# The 1snl states of two-electron ions: Heisenberg's unsymmetric zeroth order

## 1. Premises and conventions

**Units.** Hartree atomic units: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii and energies in hartrees, with $E_h$ = 27.2114 eV. The zero of energy is the nucleus and both electrons at rest and infinitely far apart.

**Premises.**

- **P1.** The nucleus is a fixed point charge $Z>1$. There are two electrons.
- **P2.** The Hamiltonian is nonrelativistic and independent of spin, with no external field:

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}},\qquad r_{12}=|\mathbf r_1-\mathbf r_2|. \tag{1}$$

- **P3.** The configuration is $1snl$ with $1\le l\le n-1$.
- **P4.** Energies are taken to first order in the perturbation $W$ defined in Section 3.

**Functions.** The spherical harmonics $Y_{lm}$ are orthonormal on the unit sphere, so $Y_{00}=1/\sqrt{4\pi}$. Radial functions are real, with $\int_0^\infty R^2r^2\,dr=1$. The smaller and the larger of $r_1,r_2$ are written $r_<$ and $r_>$.

**Spin and signs.** $H$ commutes with the total orbital angular momentum $\mathbf L$, the total spin $\mathbf S$, and the operator $P_{12}$ that exchanges the two positions. By the Pauli principle the full wave function is antisymmetric. The singlet spin function is antisymmetric, so it takes a symmetric spatial function. The triplet spin functions are symmetric, so they take an antisymmetric one. Throughout, the upper sign refers to the singlet ($P_{12}=+1$) and the lower sign to the triplet ($P_{12}=-1$). By P2 the spin functions drop out of all matrix elements once this symmetry is fixed.

**Multipole expansion.** The repulsion has the Laplace expansion

$$\frac1{r_{12}}=\sum_{\lambda=0}^\infty\sum_{\mu=-\lambda}^{\lambda}\frac{4\pi}{2\lambda+1}\,\frac{r_<^\lambda}{r_>^{\lambda+1}}\,Y_{\lambda\mu}(\hat{\mathbf r}_1)\,Y^*_{\lambda\mu}(\hat{\mathbf r}_2). \tag{2}$$

## 2. Two charges, two orbitals

The monopole term of (2) is $1/r_>$. In the region $r_1<r_2$ it equals $1/r_2$, and there the potential energy with this term is

$$-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_2}=-\frac Z{r_1}-\frac{Z-1}{r_2}.$$

We therefore place the inner electron in the charge $Z$ and the outer electron in the charge

$$\zeta=Z-1.$$

By P1, $\zeta>0$, so both Coulomb problems have bound states.

Write $h_z=-\tfrac12\nabla^2-z/r$ for the hydrogen-like Hamiltonian of charge $z$. The inner orbital is

$$u=R_{10}(r)\,Y_{00},\qquad R_{10}=2Z^{3/2}e^{-Zr},\qquad h_Z\,u=-\frac{Z^2}{2}\,u. \tag{3}$$

The outer orbital is

$$v=R_{nl}(r)\,Y_{lm},\qquad h_\zeta\,v=-\frac{\zeta^2}{2n^2}\,v. \tag{4}$$

Its radial function is the normalised Laguerre solution, written out as a power series:

$$R_{nl}=2\Big(\frac\zeta n\Big)^{3/2}\sqrt{A}\;(2\zeta r)^l\,e^{-\zeta r/n}\sum_{k=0}^{n-l-1}\frac{B_k\,(-2\zeta r)^k}{k!\,(2l+1+k)!}, \tag{5}$$

$$A=\prod_{i=1}^{l}\Big(1-\frac{i^2}{n^2}\Big),\qquad B_k=\prod_{i=1}^{k}\Big(1-\frac{l+i}{n}\Big),\qquad B_0=1.$$

From here on $R_{10}$ carries the charge $Z$ and $R_{nl}$ the charge $\zeta$.

**Orthogonality.** For $l\ge1$, $Y_{lm}$ is orthogonal to $Y_{00}$. The angular integral then gives

$$\langle u|v\rangle=0,\qquad \langle u|\,r^{-1}|v\rangle=0, \tag{6}$$

although $u$ and $v$ belong to different charges.

## 3. The zeroth order

### The unsymmetric split

Assign electron 1 to the inner orbital. Adding and subtracting $1/r_2$ in (1) gives

$$H=H_a+W_a,\qquad H_a=h_Z(1)+h_\zeta(2),\qquad W_a=\frac1{r_{12}}-\frac1{r_2}. \tag{7}$$

By (3) and (4), the product $a=u(1)\,v(2)$ is an eigenfunction of $H_a$ with the eigenvalue

$$E_0=-\frac{Z^2}{2}-\frac{\zeta^2}{2n^2}. \tag{8}$$

The exchanged product $b=P_{12}a=v(1)\,u(2)$ has the same eigenvalue for a different operator, $H_b=h_\zeta(1)+h_Z(2)$. Its perturbation is $W_b=1/r_{12}-1/r_1$.

The Pauli principle requires the combinations $a\pm b$. To apply Rayleigh–Schrödinger theory to them we need one unperturbed operator that has both $a$ and $b$ as eigenfunctions.

### One operator for both assignments

Attach the charge to the angular momentum of the orbital instead of the label of the electron. Let $Q$ be the one-electron projector that removes the $s$ part of a function:

$$(Q\psi)(\mathbf r)=\psi(\mathbf r)-\frac1{4\pi}\int\psi(\mathbf r)\,d\Omega .$$

$Q$ is Hermitian and acts on the angles. It commutes with $\nabla^2$, with the orbital angular momentum and with any function of $r$. By P3, $Qu=0$ and $Qv=v$. Define

$$h=-\tfrac12\nabla^2-\frac Zr+\frac Qr .$$

This operator acts as $h_Z$ on $s$ functions and as $h_\zeta$ on functions with $l\ge1$. Now split (1) as

$$H=H_0+W,\qquad H_0=h(1)+h(2),\qquad W=\frac1{r_{12}}-\frac{Q_1}{r_1}-\frac{Q_2}{r_2}. \tag{9}$$

Both parts are Hermitian and commute with $P_{12}$ and $\mathbf L$. Since $Q_1a=0$ and $Q_2a=a$, and the reverse for $b$,

$$H_0a=E_0a,\qquad H_0b=E_0b,\qquad Wa=W_aa,\qquad Wb=W_bb. \tag{10}$$

Thus (9) reproduces the unsymmetric split on each of the two products.

The zeroth-order spatial functions are

$$\Psi_\pm=\frac{a\pm b}{\sqrt2}=\frac{u(1)\,v(2)\pm v(1)\,u(2)}{\sqrt2}. \tag{11}$$

They are normalised, because $\langle a|b\rangle=|\langle u|v\rangle|^2=0$ by (6). The inner orbital has no angular momentum, so $\Psi_\pm$ has $L=l$ and $M_L=m$.

### No degeneracy within a symmetry sector

$W$ does not connect states that differ in $L$, $M_L$ or $P_{12}$. Each such sector can therefore be treated separately. The states of $H_0$ are built from products of states of $h$, and are counted as follows.

1. The spectrum of $h$ consists of the levels $-Z^2/2n'^2$ for $s$ orbitals, the levels $-\zeta^2/2n'^2$ with $n'\ge2$ for the other orbitals, and a continuum starting at zero.
2. Every state of $h$ other than $1s$ has an energy of at least $-Z^2/8$. A product without a $1s$ electron thus has an energy of at least $-Z^2/4$, which lies above $E_0$.
3. Any state of $H_0$ below $-Z^2/2$ therefore has one electron in $1s$ and the other in a bound orbital. That orbital supplies all of $L$ and $M_L$.
4. With $L=l\ge1$, $M_L=m$ and $P_{12}$ fixed, there is one such state for each $n$, and different $n$ give different values of (8).

So $E_0$ is an isolated, nondegenerate eigenvalue in its sector. Nondegenerate perturbation theory applies to $\Psi_\pm$.

## 4. The first-order energy

By P4,

$$E_\pm=E_0+\langle\Psi_\pm|W|\Psi_\pm\rangle .$$

Because $H_0\Psi_\pm=E_0\Psi_\pm$, this is also the expectation value of the full Hamiltonian (1) in the state (11). Expand with (11):

$$\langle\Psi_\pm|W|\Psi_\pm\rangle=\tfrac12\big[\langle a|W|a\rangle+\langle b|W|b\rangle\big]\pm\tfrac12\big[\langle a|W|b\rangle+\langle b|W|a\rangle\big].$$

$P_{12}$ is unitary, commutes with $W$ and interchanges $a$ and $b$. Hence $\langle b|W|b\rangle=\langle a|W|a\rangle$ and $\langle a|W|b\rangle=\langle b|W|a\rangle$. Use (10) to replace $W$ by $W_a$ where it acts on $a$:

$$E_\pm=E_0+J\pm K,\qquad J=\langle a|W_a|a\rangle,\qquad K=\langle b|W_a|a\rangle. \tag{12}$$

$J$ is the direct integral and $K$ the exchange integral. The one-electron part of $W_a$ contributes to $K$ the product

$$-\langle b|\,r_2^{-1}|a\rangle=-\langle v|u\rangle\,\langle u|\,r^{-1}|v\rangle,$$

which vanishes by (6). Therefore

$$J=\Big\langle a\Big|\frac1{r_{12}}-\frac1{r_2}\Big|a\Big\rangle,\qquad K=\Big\langle b\Big|\frac1{r_{12}}\Big|a\Big\rangle. \tag{13}$$

## 5. The direct integral: penetration

Integrate first over electron 1. This defines the potential energy of the outer electron in the field of the $1s$ cloud:

$$\Phi(r_2)=\int\frac{|u(\mathbf r_1)|^2}{r_{12}}\,d^3r_1,\qquad J=\Big\langle v\Big|\Phi(r)-\frac1r\Big|v\Big\rangle .$$

The density $|u|^2$ is spherical, so the angular integral removes every term of (2) with $\lambda\ge1$. Split the remaining radial integral at $r$:

$$\Phi(r)=\frac1r\int_0^rR_{10}^2(s)\,s^2\,ds+\int_r^\infty R_{10}^2(s)\,s\,ds .$$

With $R_{10}^2=4Z^3e^{-2Zs}$, integration by parts gives

$$\int_0^rR_{10}^2\,s^2\,ds=1-\big(1+2Zr+2Z^2r^2\big)e^{-2Zr},$$

$$\int_r^\infty R_{10}^2\,s\,ds=Z\,(1+2Zr)\,e^{-2Zr}.$$

In the sum the terms $2Z^2r\,e^{-2Zr}$ cancel, leaving

$$\Phi(r)=\frac1r-\Big(Z+\frac1r\Big)e^{-2Zr}. \tag{14}$$

The long-range term $1/r$ cancels the $-1/r$ in $W_a$. The angular integral over $|Y_{lm}|^2$ is 1. Hence

$$J=-\Big\langle nl\Big|\Big(Z+\frac1r\Big)e^{-2Zr}\Big|nl\Big\rangle=-\int_0^\infty R_{nl}^2\,\big(Zr^2+r\big)\,e^{-2Zr}\,dr. \tag{15}$$

**Consequences.**

- The integrand is non-negative and not identically zero, so $J<0$.
- $J$ is independent of $m$ and lowers the singlet and the triplet by the same amount.
- The nucleus and the $1s$ cloud together give the potential energy $-Z_{\rm eff}(r)/r$, with $Z_{\rm eff}=\zeta+(1+Zr)e^{-2Zr}$. This charge falls from $Z$ at the origin to $\zeta$ at infinity.

$J$ is the mean of the extra attraction $-(Z_{\rm eff}-\zeta)/r$ that the outer electron meets inside the cloud. It is called the penetration term.

## 6. The exchange integral

Define the overlap density

$$\rho(\mathbf r)=u(\mathbf r)\,v(\mathbf r)=\frac{f(r)\,Y_{lm}(\hat{\mathbf r})}{\sqrt{4\pi}},\qquad f=R_{10}R_{nl}.$$

Since $u$ is real, (13) becomes

$$K=\iint\frac{\rho^*(\mathbf r_1)\,\rho(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2. \tag{16}$$

**Angular part.** Insert (2). The two angular integrals are

$$\int Y^*_{lm}Y_{\lambda\mu}\,d\Omega_1=\delta_{l\lambda}\delta_{m\mu},\qquad \int Y^*_{\lambda\mu}Y_{lm}\,d\Omega_2=\delta_{l\lambda}\delta_{m\mu}.$$

One term survives, that with $\lambda=l$ and $\mu=m$. Its coefficient $4\pi/(2l+1)$ multiplies the factor $1/4\pi$ from the two densities. Thus

$$K=\frac{G^l(1s,nl)}{2l+1}, \tag{17}$$

where the Slater exchange integral is defined by

$$G^l(1s,nl)=\int_0^\infty\!\!\int_0^\infty f(r_1)\,\frac{r_<^l}{r_>^{l+1}}\,f(r_2)\,r_1^2\,r_2^2\,dr_1\,dr_2. \tag{18}$$

Like $J$, it is independent of $m$.

**Radial part.** The integrand of (18) is symmetric in $r_1$ and $r_2$. Keep the region $r_1<r_2$ and double it:

$$G^l=2\int_0^\infty dr\,r^{l+2}f(r)\int_r^\infty ds\,s^{1-l}f(s). \tag{19}$$

**Sign.** For $n>l+1$ the function $f$ changes sign, so the sign of $K$ needs an argument. Use the Fourier representation

$$\frac1{r_{12}}=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}.$$

The two space integrals in (16) then separate into complex conjugate factors:

$$K=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,|\tilde\rho(\mathbf q)|^2,\qquad \tilde\rho(\mathbf q)=\int\rho(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r. \tag{20}$$

The density $\rho$ is not identically zero, so neither is $\tilde\rho$. Hence $K>0$.

## 7. Result

Under P1–P4, equations (8), (12), (15) and (17) give

$$\boxed{E_\pm=-\frac{Z^2}{2}-\frac{(Z-1)^2}{2n^2}+J\pm K} \tag{21}$$

with

$$J=-\Big\langle nl\Big|\Big(Z+\frac1r\Big)e^{-2Zr}\Big|nl\Big\rangle<0,\qquad K=\frac{G^l(1s,nl)}{2l+1}>0 .$$

The mean of the two term energies is $E_0+J$. At this order the singlet lies above the triplet, by

$$\Delta E=E_+-E_-=2\cdot K. \tag{22}$$

The condition $l\ge1$ entered twice: in the orthogonality (6), and in $Qv=v$, on which (10) rests.

## 8. Dependence on n

Hold $Z$ and $l$ fixed and let $n\to\infty$. Both $J$ and $K$ are quadratic in $R_{nl}$. So $n^3J$ and $n^3K$ are given by (15), (17) and (18) with $n^{3/2}R_{nl}$ in place of $R_{nl}$. We find the limit of this function and then justify taking the limit under the integrals.

**A bound independent of $n$.** In (5), the factors $A$, $B_k$ and $e^{-\zeta r/n}$ lie between 0 and 1, and $(2l+1+k)!\ge k!$. Put $y=\sqrt{2\zeta r}$. The sum of the moduli of the terms in the series is at most

$$\sum_{k=0}^\infty\frac{y^{2k}}{(k!)^2}\le\Big(\sum_{k=0}^\infty\frac{y^k}{k!}\Big)^2=e^{2y}.$$

Therefore, for every $n$,

$$\big|n^{3/2}R_{nl}(r)\big|\le2\zeta^{3/2}\,(2\zeta r)^l\,e^{\sqrt{8\zeta r}}. \tag{23}$$

**The limit at fixed $r$.** As $n\to\infty$, $A$, each $B_k$ and $e^{-\zeta r/n}$ tend to 1. The series is dominated by the convergent one above, so the limit can be taken term by term:

$$n^{3/2}R_{nl}\to\bar R_l(r)=2\zeta^{3/2}(2\zeta r)^l\sum_{k=0}^\infty\frac{(-2\zeta r)^k}{k!\,(2l+1+k)!}.$$

The Bessel function of the first kind has the series $\mathcal J_\nu(2y)=y^\nu\sum_k(-y^2)^k/[k!\,(\nu+k)!]$. With $\nu=2l+1$,

$$\bar R_l(r)=\zeta\,\sqrt{\frac2r}\;\mathcal J_{2l+1}\big(\sqrt{8\zeta r}\big). \tag{24}$$

**The limit of the integrals.** By (23), the integrand of $n^3J$ is bounded in modulus by a constant times

$$r^{2l}\,(Zr^2+r)\,e^{-2Zr+2\sqrt{8\zeta r}}.$$

In (18) the kernel obeys $r_<^l/r_>^{l+1}\le1/r_>\le(r_1r_2)^{-1/2}$. The integrand of $n^3G^l$ is thus bounded by a constant times $g(r_1)\,g(r_2)$, with

$$g(r)=r^{l+3/2}\,e^{-Zr+\sqrt{8\zeta r}}.$$

Both bounds are integrable, because the term linear in $r$ dominates each exponent at large $r$. By the dominated convergence theorem,

$$\lim_{n\to\infty}n^3J=\bar J_l,\qquad \lim_{n\to\infty}n^3K=\bar K_l. \tag{25}$$

Here $\bar J_l$ and $\bar K_l$ are (15) and (17) evaluated with $\bar R_l$ in place of $R_{nl}$. The sign arguments of Sections 5 and 6 carry over, so $\bar J_l<0<\bar K_l$.

Both $J$ and $K$ therefore scale as $n^{-3}$ asymptotically. The factor $n^{-3}$ is the squared normalisation factor of (5). At finite $n$, the products $n^3J$ and $n^3K$ still depend on $n$ through $A$, $B_k$ and $e^{-\zeta r/n}$.

## 9. Quantum defects

As $n\to\infty$, (21) tends to $-Z^2/2$, the ground-state energy of the one-electron ion. For a term below this series limit, define the quantum defect $\delta_\pm$ by

$$E_\pm=-\frac{Z^2}{2}-\frac{\zeta^2}{2(n-\delta_\pm)^2},\qquad n-\delta_\pm>0. \tag{26}$$

A positive defect means stronger binding than in (8). Equate (26) with (21):

$$\frac1{(n-\delta_\pm)^2}=\frac{1-\epsilon_\pm}{n^2},\qquad \epsilon_\pm=\frac{2n^2\,(J\pm K)}{\zeta^2}.$$

Solve for the defect, and expand for $|\epsilon_\pm|<1$:

$$\delta_\pm=n\Big[1-(1-\epsilon_\pm)^{-1/2}\Big]=-\frac n2\,\epsilon_\pm-\frac{3n}{8}\,\epsilon_\pm^2-\dots \tag{27}$$

The part linear in $W$ is

$$\delta_\pm^{(1)}=-\frac{n^3\,(J\pm K)}{\zeta^2}. \tag{28}$$

By (25), $\epsilon_\pm=O(1/n)$. The terms of (27) beyond the first are then $O(1/n)$ as well and vanish in the limit. Each series thus has a finite limiting defect:

$$\bar\delta_\pm=\lim_{n\to\infty}\delta_\pm=-\frac{\bar J_l\pm\bar K_l}{(Z-1)^2}. \tag{29}$$

**Consequences of (28).**

- Penetration fixes the mean defect: $\tfrac12\big(\delta_+^{(1)}+\delta_-^{(1)}\big)=n^3|J|/\zeta^2$.
- Exchange fixes the difference: $\delta_-^{(1)}-\delta_+^{(1)}=2n^3K/\zeta^2$. Equivalently, $\Delta E=\zeta^2\big(\delta_-^{(1)}-\delta_+^{(1)}\big)/n^3$.
- The triplet defect is positive, since $J-K<0$.
- The singlet defect is positive if $|J|>K$ and negative if $K>|J|$.

**The defects single out the charge $Z-1$.** Repeat Sections 3 to 6 with an outer charge $\zeta'$ that is independent of $n$ and lies in the range $0<\zeta'\le Z$. Then $W_a=1/r_{12}-(Z-\zeta')/r_2$, and the $1/r$ of (14) leaves the remainder $(\zeta'-\zeta)/r$. By the virial theorem, $\langle1/r\rangle=\zeta'/n^2$ in the outer orbital. Let $J'$ and $K'$ be (15) and (17) for that orbital. The energy becomes

$$E'_\pm=-\frac{Z^2}2-\frac{\zeta'^2}{2n^2}+\frac{(\zeta'-\zeta)\,\zeta'}{n^2}+J'\pm K'=-\frac{Z^2}2-\frac{\zeta^2}{2n^2}+\frac{(\zeta'-\zeta)^2}{2n^2}+J'\pm K'.$$

The argument of Section 8 gives $J',K'=O(n^{-3})$. For a bounded defect, (26) differs from (8) by $O(n^{-3})$. So $E'_\pm$ has the form (26) with a bounded defect if and only if the extra $n^{-2}$ term vanishes, that is, $\zeta'=Z-1$.

## 10. Closed forms for 1s3p

For $n=3$ and $l=1$, (5) has $A=8/9$ and $B_1=1/3$. It reduces to

$$R_{31}=N\,r\Big(1-\frac{\zeta r}6\Big)e^{-\zeta r/3},\qquad N^2=\frac{32\,\zeta^5}{3^7}.$$

Both $J$ and $K$ contain the decay constant $\beta$ of the product $R_{10}R_{31}$. Define

$$\beta=Z+\frac\zeta3,\qquad x=\frac\zeta\beta=\frac{3(Z-1)}{4Z-1},\qquad \gamma=\frac x6,\qquad t=\beta r .$$

Then $Z=\beta\,(1-x/3)$, $1-\zeta r/6=1-\gamma t$, and $N^2/\beta^4=32\,\zeta x^4/3^7$. The integrals over $t$ from 0 to $\infty$ follow from

$$\int_0^\infty t^p\,e^{-2t}\,dt=\frac{p!}{2^{p+1}}. \tag{30}$$

### Penetration term

In the variable $t$, (15) reads

$$J=-\frac{N^2}{\beta^4}\int_0^\infty\Big[\Big(1-\frac x3\Big)t^4+t^3\Big](1-\gamma t)^2\,e^{-2t}\,dt .$$

Expand the square and use (30):

$$\int_0^\infty t^4(1-\gamma t)^2e^{-2t}\,dt=\frac34\Big(1-\frac{5x}6+\frac{5x^2}{24}\Big),$$

$$\int_0^\infty t^3(1-\gamma t)^2e^{-2t}\,dt=\frac38\Big(1-\frac{2x}3+\frac{5x^2}{36}\Big).$$

Multiply the first by $1-x/3$ and add the second. The sum is $(108-108x+40x^2-5x^3)/96$, so

$$J=-\frac{\zeta\,x^4}{3^8}\,\big(108-108x+40x^2-5x^3\big). \tag{31}$$

### Exchange term

The radial overlap density is

$$f=\frac{2Z^{3/2}N}{\beta}\;t\,(1-\gamma t)\,e^{-t}.$$

For $l=1$ the inner integral of (19) has the weight $s^0=1$. Integration by parts gives

$$\int_t^\infty t'(1-\gamma t')\,e^{-t'}\,dt'=\big[(1-2\gamma)(1+t)-\gamma t^2\big]e^{-t}.$$

The two factors $f$ supply $\beta^{-2}$, the inner integration $\beta^{-1}$, and $r^3\,dr$ supplies $\beta^{-4}$. Hence

$$G^1=\frac{8Z^3N^2}{\beta^7}\,I,\qquad I=\int_0^\infty t^4\,(1-\gamma t)\big[(1-2\gamma)(1+t)-\gamma t^2\big]e^{-2t}\,dt .$$

The polynomial that multiplies $t^4e^{-2t}$ is

$$(1-2\gamma)+(1-2\gamma)(1-\gamma)\,t-2\gamma(1-\gamma)\,t^2+\gamma^2t^3 .$$

Apply (30) with $p=4,5,6,7$ and collect the powers of $\gamma$:

$$I=\frac{21}8-\frac{147}8\,\gamma+\frac{555}{16}\,\gamma^2=\frac{504-588x+185x^2}{192}.$$

Use $Z^3/\beta^3=(1-x/3)^3$ and divide by $2l+1=3$:

$$K=\frac{G^1}{3}=\frac{4\,\zeta\,x^4}{3^9}\Big(1-\frac x3\Big)^3\big(504-588x+185x^2\big). \tag{32}$$

## 11. Numerical illustration: the 1s3p interval of N⁵⁺

The ion N⁵⁺ has two electrons and $Z$ = 7. For $1s3p$ this gives $\zeta$ = 6, $\beta$ = 9 and $x$ = 0.667. The two terms are $^1P$ and $^3P$; by P2 neither has fine structure. Equations (8), (31) and (32) give the following contributions.

| Quantity | In hartrees | In eV |
|---|---|---|
| Series limit $-Z^2/2$ | -24.5000 | -666.68 |
| Zeroth order $E_0$ | -26.5000 | -721.10 |
| Penetration term $J$ | −0.009447 | −0.2571 |
| Slater integral $G^1(1s,3p)$ | 0.06603 | 1.797 |
| Exchange term $K=G^1/3$ | 0.02201 | 0.5989 |

For the limit of the $1snp$ series, insert (24) with $l=1$ into (15), (17) and (19). Numerical integration gives $\bar J_1$ = −0.270 and $\bar K_1$ = 0.571 hartree. The corresponding values at $n=3$ are $n^3J$ = −0.255 and $n^3K$ = 0.594 hartree. So at $n=3$ the exchange term is 1.04 times its asymptotic form $\bar K_1/n^3$.

The term energies and quantum defects follow.

| Quantity | $^1P$ | $^3P$ |
|---|---|---|
| Energy $E_\pm$ from (21), in hartrees | -26.4874 | -26.5315 |
| Binding energy $-Z^2/2-E_\pm$, in eV | 54.08 | 55.28 |
| Defect $\delta_\pm$ from (27) | −0.00947 | 0.0233 |
| Linear part $\delta_\pm^{(1)}$ from (28) | −0.00942 | 0.0236 |
| Limiting defect $\bar\delta_\pm$ from (29) | −0.00835 | 0.0234 |

Here $K>|J|$. The singlet therefore lies above $E_0$ and has a negative defect, while the triplet lies below $E_0$ and has a positive one.

The quantum defects $\delta_\pm$ from (27), with (31) and (32), are plotted against the nuclear charge at fixed $n=3$ and $l=1$; the vertical line marks N⁵⁺ at $Z$ = 7. Penetration alone gives the small positive defect $n^3|J|/\zeta^2$, and exchange moves the two terms to either side of it, far enough that the singlet defect is negative over the whole range. At large $Z$ both defects shrink towards the zeroth-order value, zero.

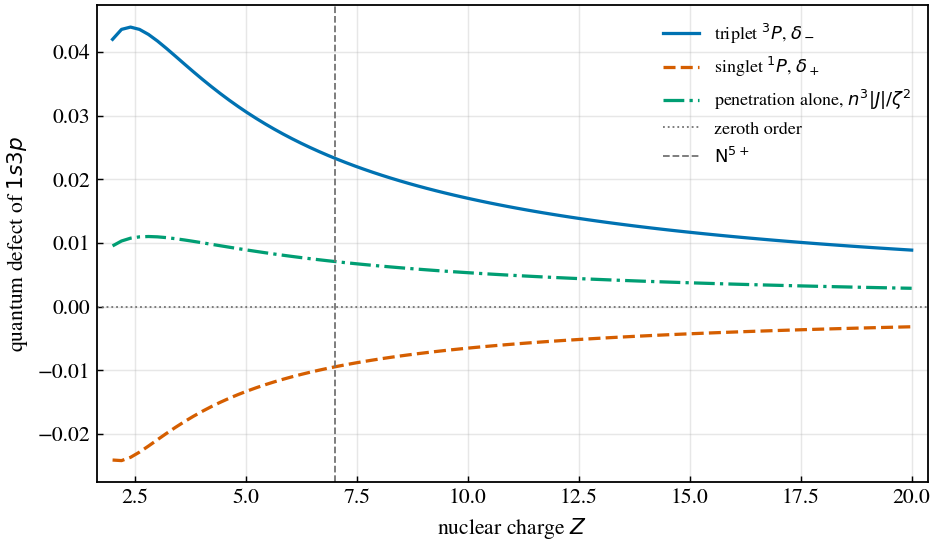

By (22), the first-order singlet–triplet interval of N⁵⁺ $1s3p$ under P1–P4 is

$\Delta E=E(^1P)-E(^3P)$ = 0.0440 hartree = **1.20 eV**,

which corresponds to a wavenumber of 9660 cm⁻¹.